Cracking thickness of a tensile germanium layer on silicon

Lecturer: Here is the problem.

A (001) germanium layer grows on a thick silicon wafer at 400 °C and cools to 20 °C. At the growth temperature the layer is fully relaxed, so its stress there is zero. During cooling both solids stay elastic.

Compiled values:
• linear expansion: Ge 5.7 ppm/K, Si 2.6 ppm/K (Kaye and Laby Online, listed at 293 K), held constant over the cooling
• Ge: C11 = 129 GPa, C12 = 48 GPa, C44 = 67 GPa (Råsander 2015)
• Si: C11 = 165.64 GPa, C12 = 63.94 GPa, C44 = 79.51 GPa (Oses 2018)

The surface energy of the crack faces is an assumed model value, γ = 1 J/m².

(a) Find the stress s after cooling, counted positive in tension.
(b) Find the thickness h_c above which a long crack can run through the layer.
(c) Decide the case of a layer of 2 µm and that of a layer of 8 µm. If one can crack, find the temperature at which this first becomes possible during cooling.

For the crack, treat layer and wafer as one isotropic half-space with plane-strain modulus E'. The crack stands normal to the surface, cuts the full layer and stops at the interface. The solid is ideally brittle: all released energy goes into new surface.

Student: Start with the sign. Why tension? Everything shrinks on cooling.

Lecturer: It shrinks by different amounts. Over a temperature drop ΔT the free layer would contract by α_Ge ΔT, but the thick wafer lets it contract by α_Si ΔT. The layer is left stretched by

ε = (α_Ge − α_Si) ΔT = (5.7 − 2.6) ppm/K × 380 K = 0.118 %.

This strain is the same in both in-plane directions.

Student: And the stress is Young's modulus times that?

Lecturer: No, because the stretch is biaxial and the top surface is free. Let ε_z be the strain along the normal. Zero normal stress requires

2 C12 ε + C11 ε_z = 0, so ε_z = −2 (C12/C11) ε.

Put this into the in-plane stress:

s = (C11 + C12) ε + C12 ε_z = M ε, with M = C11 + C12 − 2 C12²/C11.

For germanium M = 141 GPa, and

s = 141 GPa × 0.118 % = 166 MPa.

That answers (a).

Student: You used cubic constants there. The crack problem wants an isotropic E'. Which one?

Lecturer: The stress is an input to the crack problem, so I keep its cubic value. For the elastic response to the crack, the model takes the Voigt averages of germanium:

bulk modulus B = (C11 + 2 C12)/3 = 75 GPa,
shear modulus μ = (C11 − C12 + 3 C44)/5 = 56.4 GPa.

With Young's modulus E and Poisson's ratio ν of that isotropic solid,

E' = E/(1 − ν²) = 4μ(3B + μ)/(3B + 4μ) = 141 GPa.

Student: Now the crack. The layer is stressed and the wafer isn't. How can a formula for a uniformly loaded half-space apply?

Lecturer: By superposition. Before cracking, the plane of the future crack carries the traction s down to depth h. Cutting it to a depth a ≤ h removes that traction. The change is the same as that caused by a uniform opening pressure s on the faces of an edge crack of depth a in an unstressed half-space. The crack lies wholly inside the layer, so the stress-free wafer doesn't alter this loading.

For that plane-strain problem the Wiener–Hopf solution gives the stress intensity

K = F s √(πa),

F = exp{ −(1/π) ∫₀^∞ ln[1 − τ²/sinh²(πτ/2)] / (1 + τ²) dτ } = 1.122.

Irwin's relation for a linear elastic solid then gives the energy released per unit area as the crack deepens:

G(a) = K²/E' = πF² s² a/E'.

Student: I'm not going to take F on trust. Can you get it another way?

Lecturer: Yes, by building the crack from edge dislocations. Let δ(x) be the opening at depth x, and let b(x) = −dδ/dx be the density of Burgers vector. The pressure condition is

(E'/4π) ∫₀^a b(t) k(x,t) dt = −s for 0 < x < a, taken as a principal value, with

k(x,t) = 1/(x − t) − 1/(x + t) − 2t/(x + t)² + 4t²/(x + t)³.

The first term is the dislocation in an infinite solid; the others clear the free surface at x = 0.

The energy released by opening the crack is

U = (s/2) ∫₀^a δ dx = (s/2) ∫₀^a t b(t) dt,

where the second form follows by parts, since δ(a) = 0. Integrating G from zero depth to a gives U = πF² s² a²/(2E'). Equating the two,

F² = E' ∫₀^a t b(t) dt / (π s a²).

Take N = 40 dislocations at t_k = (a/2){1 + cos[(2k − 1)π/(2N + 1)]} and impose the pressure at x_j = (a/2){1 + cos[2jπ/(2N + 1)]}, with j and k running from 1 to N. Solving these linear equations gives F = 1.12, which agrees with the integral within one percent.

Student: Fine. Then set a = h, demand that G(h) pay for the surface, and we're done.

Lecturer: That answers a different question. G(h) is the energy per unit area for deepening a crack that already has depth h everywhere. Our crack runs sideways, along the layer. Its front spans all depths from the surface to the interface.

Student: So which G does the front feel?

Lecturer: Compare the energy before and after. Let the channel be long enough that its front keeps its shape as it moves. When the front advances by a length L, a strip of length L far ahead has in effect been exchanged for one far behind. The first is uncracked, and the second is cracked to depth h. The energy released is L U(h), and the crack area gained is L h. Hence

G_ss = U(h)/h = (1/h) ∫₀^h G(a) da = (πF²/2) s² h/E' = Z s² h/E',

Z = πF²/2 = 1.98.

Because G(a) is proportional to a, its average over the depth is half of G(h). Your condition would have given half the correct thickness.

Student: Then I set Z s² h/E' equal to γ?

Lecturer: To 2γ. One unit of crack area makes two faces, and γ counts the energy of one. The channel can extend when G_ss exceeds 2γ, so

h_c = 2γE'/(Z s²).

The numbers, with units:

h_c = 2 × 1 J/m² × 141 GPa / [1.98 × (166 MPa)²] = 5.15 µm.

The units work out because J/m² is Pa·m: the numerator is Pa²·m, the denominator Pa², and the quotient is a length. That answers (b).

Student: But silicon isn't germanium. You gave me its constants and then ignored them.

Lecturer: Let's use them. The same Voigt averages for silicon are B = 97.8 GPa and μ = 68.0 GPa. Both exceed the germanium values. Now keep s and the isotropic layer as they are, and replace the lower half of the model by this stiffer solid.

For a pressurised crack, the true displacement minimises

W − s ∫₀^h δ dx,

where W is the strain energy. In linear elasticity the minimum equals −U. The stiffer wafer raises W, or leaves it unchanged, for every trial displacement, so the minimum can't fall. Therefore U can't rise, and neither can G_ss = U/h.

With a deep wafer, h is still the one length in the problem, so G_ss stays proportional to h. A smaller coefficient means a larger critical thickness. Within this isotropic model, the matched result is therefore a lower bound on h_c for the silicon wafer.

Student: All right. For (c), the layer of 2 µm is below h_c, so it's safe?

Lecturer: It's safe from a long running channel, under the stated premises. Its release rate is

G_ss = 1.98 × (166 MPa)² × 2 µm / 141 GPa = 0.777 J/m²,

while the two faces cost 2γ = 2 J/m². The energy doesn't suffice.

Student: And the layer of 8 µm is above h_c, so it must crack.

Lecturer: It can crack. We assumed a long channel that already cuts the full layer, and showed that such a channel gains energy by running. We didn't show that one has formed.

We can say when running first becomes possible. With constant expansion coefficients, s is proportional to the temperature drop, and G_ss is proportional to s² h. For a layer thicker than h_c, the threshold is reached after the smaller drop

ΔT* = ΔT √(h_c/h) = 380 K × √(5.15 µm / 8 µm) = 305 K.

The temperature is then 400 °C less this drop, or 95.1 °C. From there down to 20 °C, a full-depth channel in the thicker layer can run.

Only the curve of the thicker layer crosses the cost 2γ of the two crack faces, at 95.1 °C; that of the thinner layer stays below it all the way down to 20 °C. Plotted is G_ss against temperature during cooling from 400 °C, for layers of 2 µm and 8 µm, with γ = 1 J/m² and with the elastic constants and expansion coefficients held fixed.

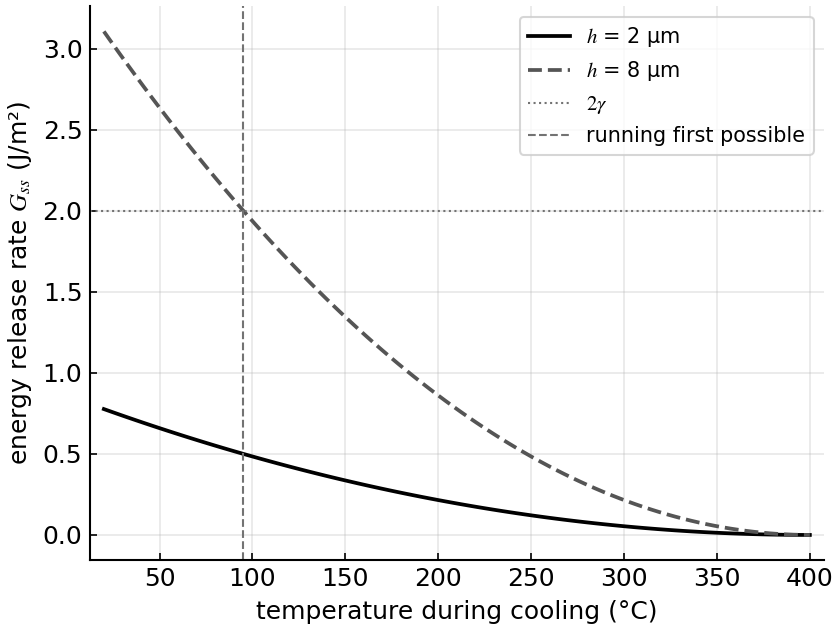

Student: So if a process halves the stress, I get twice the thickness?

Lecturer: Four times, at fixed γ and E'. The stress enters squared because it sets both the load on the crack faces and the opening that the load produces.

Student: Then let me state the result. The stress is 166 MPa in tension, and the matched model gives h_c = 5.15 µm. The 2 µm layer can't carry a long running crack. The 8 µm layer can, once it has cooled to 95.1 °C.

Lecturer: Yes, and the thickness and that temperature belong to the model, since both depend on the assumed γ.